# Square-law current of a saturated cell above $p$ source-side pass cells

**Result.** In a NAND string, $p\ge 1$ identical pass cells of overdrive $P$ lie between the grounded source line and a saturated selected cell of overdrive $V$. All these cells have gain $b$. For $0<V<P(1+1/\sqrt p)$ the string current is

$$I=\frac b2x^2,\qquad x=\frac{V-P+\sqrt{(P-V)^2+(1+p)V(2P-V)}}{1+p}.$$

The comments below are keyed to the words and signs of this statement.

## 1. At "overdrive": which source is meant?

Potentials are measured from the source line. The overdrive of a cell is its gate potential minus its threshold, so $P$ and $V$ are fixed by the word lines and the stored charge, whatever current flows.

Let $s$ be the potential at the source end of the selected cell. The overdrive this cell has relative to its own source is

$$x=V-s .$$

This is the $x$ of the result. The pass cells act on the current by raising $s$.

The premises are:

- n-channel cells in steady state, with no leakage out of the string, so one current $I$ passes through every cell;
- a threshold independent of the local channel potential, and constant mobility;
- drift current in the gradual-channel approximation, no current below threshold, and no channel shortening in saturation;
- no voltage drop between neighbouring cells.

## 2. At "square-law": the form that makes a series string easy

Take a cell of overdrive $U$, channel length $L$, width $W$, gate capacitance per area $C$ and mobility $\mu$. Let $z$ run from its source end to its drain end, and let $\phi(z)$ be the channel potential. The mobile charge per area has magnitude $C(U-\phi)$, so

$$I=\mu CW\,(U-\phi)\frac{d\phi}{dz}.$$

Integration over the channel, with $b=\mu CW/L$, gives

$$I=b\int_{\phi_S}^{\phi_D}(U-\phi)\,d\phi=\frac b2\left[(U-\phi_S)^2-(U-\phi_D)^2\right].$$

This holds for $\phi_D\le U$. If $\phi_D>U$, the mobile charge vanishes where $\phi=U$, and without channel shortening the upper limit of the integral is $U$. The second square then drops out. With $[u]_+=\max(u,0)$ both cases read

$$I=\frac b2\left([U-\phi_S]_+^2-[U-\phi_D]_+^2\right).$$

The current is a difference of one function taken at the two ends of the cell. For the saturated selected cell, $U=V$, $\phi_S=s$ and $\phi_D\ge V$, so $I=bx^2/2$.

## 3. At "$p$ identical pass cells": why they add up without approximation

Number the nodes from the source line upwards: $\phi_0=0$, then $\phi_1,\dots,\phi_p=s$. Suppose $s\le P$, which comment 6 verifies. Every node up to $s$ then lies at or below $P$, and pass cell $k$ obeys

$$\frac{2I}{b}=(P-\phi_{k-1})^2-(P-\phi_k)^2 .$$

Summing over $k=1,\dots,p$ cancels all interior nodes:

$$\frac{2pI}{b}=P^2-(P-s)^2 .$$

The pass cells together act as one cell of gain $b/p$. Summing over the first $k$ cells instead, with $2I/b=x^2$, gives the potential of each node:

$$\phi_k=P-\sqrt{P^2-kx^2}.$$

The positive root is taken because $\phi_k\le P$. Factoring the difference of squares gives the voltage across cell $k$:

$$\phi_k-\phi_{k-1}=\frac{x^2}{(P-\phi_{k-1})+(P-\phi_k)} .$$

The denominator falls as $k$ grows, so the pass cells do not share the voltage equally. The one next to the selected cell takes the largest part.

## 4. At the square root: the quadratic behind it

Insert $2I/b=x^2$ and $s=V-x$ into the summed equation:

$$px^2=P^2-(P-V+x)^2 .$$

Expand the square and collect terms:

$$(1+p)x^2+2(P-V)x+(P-V)^2-P^2=0 .$$

Since $(P-V)^2-P^2=-V(2P-V)$, this is $f(x)=0$ with

$$f(x)=(1+p)x^2+2(P-V)x-V(2P-V).$$

The quadratic formula, with a factor 2 cancelled, gives

$$x=\frac{-(P-V)\pm\sqrt{(P-V)^2+(1+p)V(2P-V)}}{1+p}.$$

## 5. At the plus sign: the other root is not a current state

The stated range gives $V<2P$, because $1+1/\sqrt p\le 2$. Hence $f(0)=-V(2P-V)<0$. The leading coefficient is positive, so $f$ has one negative and one positive root. A conducting selected cell needs $x>0$, which selects the plus sign.

The positive root also lies below $V$, since

$$f(V)=(1+p)V^2+2(P-V)V-2PV+V^2=pV^2>0 .$$

Therefore $0<x<V$ and $0<s<V$: the source end of the selected cell lies above ground and below $V$.

## 6. At the range of $V$: are the pass cells unsaturated?

Comment 3 used $s\le P$, which is the same as $x\ge V-P$.

If $P\ge V$, the condition holds because $x>0$.

If $P<V$, evaluate $f$ at the positive number $V-P$:

$$f(V-P)=(p-1)(V-P)^2-V(2P-V)=p(V-P)^2-P^2 .$$

The second step uses $V(2P-V)=P^2-(V-P)^2$. The root $x$ is at least $V-P$ exactly when $f(V-P)\le0$, that is, when

$$V\le P\left(1+\frac1{\sqrt p}\right).$$

Above this bound the topmost pass cell saturates. Its drain term vanishes from the sum, which becomes $2pI/b=P^2$. The current is then $I=bP^2/(2p)$, independent of $V$ as long as the selected cell stays saturated. At the bound itself the main formula gives $x=P/\sqrt p$, so the two expressions join continuously.

## 7. At "saturated": a condition on the drain side

Saturation requires $d\ge V$, where $d$ is the potential at the drain end of the selected cell. In the middle of a string, $d$ is not the bit-line potential $D$, because $q\ge1$ further pass cells lie between them. Let these have gain $b$ and overdrive $Q$. The sum of comment 3, applied to them, gives

$$qx^2=[Q-d]_+^2-[Q-D]_+^2 .$$

For $D<Q$ this yields

$$d=Q-\sqrt{(Q-D)^2+qx^2},$$

and the result applies if this $d$ is at least $V$.

Suppose now that the drain-side cells have the same overdrive as the source-side ones, $Q=P\ge V$. Then $qx^2\le[P-d]_+^2$, and $d\ge V$ requires

$$\sqrt q\,x\le P-V .$$

As $P$ approaches $V$, the right side tends to zero, while $x$ tends to $V/\sqrt{1+p}$. The condition then fails, whatever the bit-line potential. A mid-string cell whose source-side pass overdrive is barely above its own can therefore be saturated only if the drain-side overdrive $Q$ is made larger than $P$.

## 8. At "the string current": could another state exist?

Suppose the same gate and bit-line potentials allowed two currents $I'>I$. Mark the potentials of the first state by a prime. If $\phi_S'\ge\phi_S$ at the source end of some cell, then

$$[U-\phi_D']_+^2=[U-\phi_S']_+^2-\frac{2I'}b<[U-\phi_S]_+^2-\frac{2I}b=[U-\phi_D]_+^2 ,$$

so $\phi_D'>\phi_D$ at its drain end. Both states start from zero at the source line. Going up cell by cell, the primed state would reach the bit line at a higher potential, which contradicts the common value $D$. A state that passes the checks of comments 6 and 7 is thus the one state of the string.

## 9. At $P$ close to $V$: what the formula becomes

Write $P=V+\delta$ and $N=1+p$. Then

$$x=\frac{-\delta+\sqrt{\delta^2+NV(V+2\delta)}}N .$$

At $\delta=0$ this is $x=V/\sqrt N$ and $I=bV^2/(2N)$: the $N$ equal cells act as one cell of gain $b/N$. Differentiation at $\delta=0$ gives

$$\left.\frac{\partial x}{\partial P}\right|_{P=V}=\frac{\sqrt N-1}{N},\qquad
\left.\frac{\partial x}{\partial V}\right|_{P=V}=\frac1N .$$

To first order in $\delta$, at fixed $V$,

$$x\simeq\frac V{\sqrt N}+\frac{\sqrt N-1}{N}\,\delta .$$

Because $\partial I=bx\,\partial x$, a small common shift of all source-side pass overdrives changes the current $\sqrt N-1$ times as much as an equal shift of the selected overdrive. For $N>4$ the pass cells have the greater influence.

## 10. At "pass cell": why a fixed resistor will not do

At small drain voltage a pass cell with grounded source has resistance $1/(bP)$. Replacing all $p$ cells by such resistors gives $s=pI/(bP)=px^2/(2P)$, hence

$$x_R+\frac{p}{2P}x_R^2=V,\qquad x_R=\frac Pp\left(\sqrt{1+\frac{2pV}{P}}-1\right).$$

The summed equation of comment 3, divided by $2P$, reads instead

$$x+\frac p{2P}x^2=V-\frac{s^2}{2P}.$$

The left sides are the same increasing function, and the right side is smaller here. So $x<x_R$: the resistor model overestimates the current. It omits the loss of channel charge as the node potentials rise.

Two limits check the full formula. For $p=0$ the square root equals $P$ and $x=V$. For $P\to\infty$ the square root approaches $P-V+(1+p)V$, and again $x\to V$. In both limits the selected cell has its source at ground.

## 11. Numerical illustration: a mid-string cell with $P$ slightly above $V$

Consider a model string of 64 cells with $p=$ 31 cells below the selected one and $q=$ 32 above it. The overdrives are $V=$ 0.5 V and $P=$ 0.55 V. Following comment 7, the drain-side cells have the larger overdrive $Q=$ 3 V, and the bit line is at $D=$ 1 V. The gain is assumed to be $b=$ 10⁻⁵ A/V².

**Current.** The expression under the square root is 9.602 V², so

- $x=$ 0.09527 V,
- $s=V-x=$ 0.4047 V,
- $I=bx^2/2=$ 4.54 × 10⁻⁸ A.

**Source-side check.** Since $P>V$, the pass cells below are unsaturated. The lowest of them takes 8.31 mV and the topmost 28.5 mV, the unequal division found in comment 3.

**Drain-side check.** The drain end of the selected cell lies at $d=$ 0.929 V, above $V$, so the cell is saturated. With $Q=P$ the condition of comment 7 would compare $\sqrt q\,x=$ 0.539 V with $P-V=$ 0.050 V, and saturation would be impossible.

**Comparison with the simpler forms.**

| Form | $x$ (V) | $I$ (A) |
|---|---|---|
| full formula | 0.09527 | 4.54 × 10⁻⁸ |
| first order in $\delta$ | 0.09566 | 4.58 × 10⁻⁸ |
| equal overdrives, $\delta=0$ | 0.08839 | 3.91 × 10⁻⁸ |
| fixed resistors | 0.1166 | 6.80 × 10⁻⁸ |

In this model the small excess $P-V$ raises the current by 16.2 percent over the equal-overdrive value, while the resistor replacement overestimates the current by 49.9 percent.

The square-law current levels off at $V=P(1+1/\sqrt p)=$ 0.649 V, where the topmost pass cell saturates, while the fixed-resistor current keeps rising. Both currents are plotted against the selected overdrive $V$ for a saturated selected cell, with $p=$ 31, $P=$ 0.55 V and $b=$ 10⁻⁵ A/V² held fixed. Beyond the marked bound the square-law curve follows $I=bP^2/(2p)$ from comment 6.

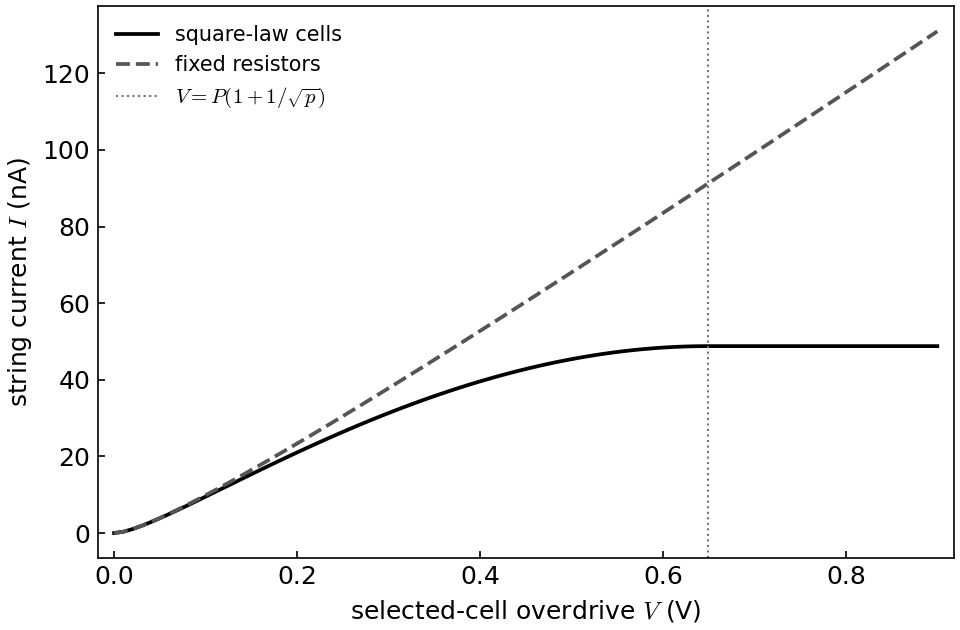

